# Vertex strength from the bend at $2k_F$

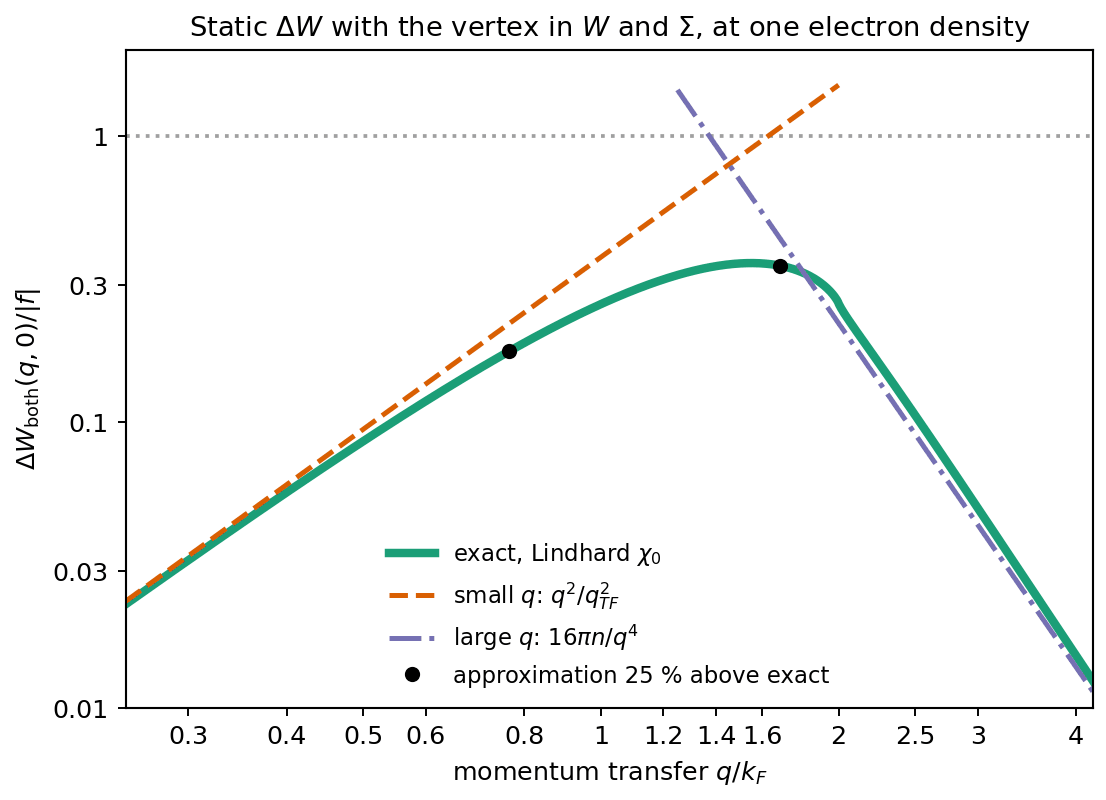

The teal curve is the static change from RPA in the effective interaction of a uniform, unpolarized electron gas, when a constant LDA kernel $f<0$ enters both $W$ and $\Sigma$. Dividing by $|f|$ hides the kernel's strength, $g=|f|N_0$, with $N_0$ the density of states at the Fermi level. Neither asymptote contains $g$, but the curve between them does.

**Screening.** Find where the orange dashed line meets the dotted line. The square of that abscissa is $s=q_{TF}^2/k_F^2=2.66\pm0.10$, for a reading error of 0.03.

**Kernel.** Now go to the bend in the teal curve at $q=2k_F$, at height $h=0.26\pm0.01$. There the Lindhard function is exactly $-N_0/2$, so with $a=v|\chi_0|=s/8=0.333$,

$$h=\frac{a}{(1+a)(1+a-g/2)}$$

$$g=2\left[1.333-\frac{0.333}{1.333\times0.26}\right]=0.74\pm0.08$$

The error combines both readings in quadrature.

**Result.** The static long-wave vertex is $\Gamma=1/(1-g)\approx4$, with a range of roughly 3 to 6. In this model it is also the ratio of the compressibility to its free-electron value. An 11 % error in $g$ grows to about 30 % in $\Gamma$ because $g$ is close to 1, where the compressibility diverges.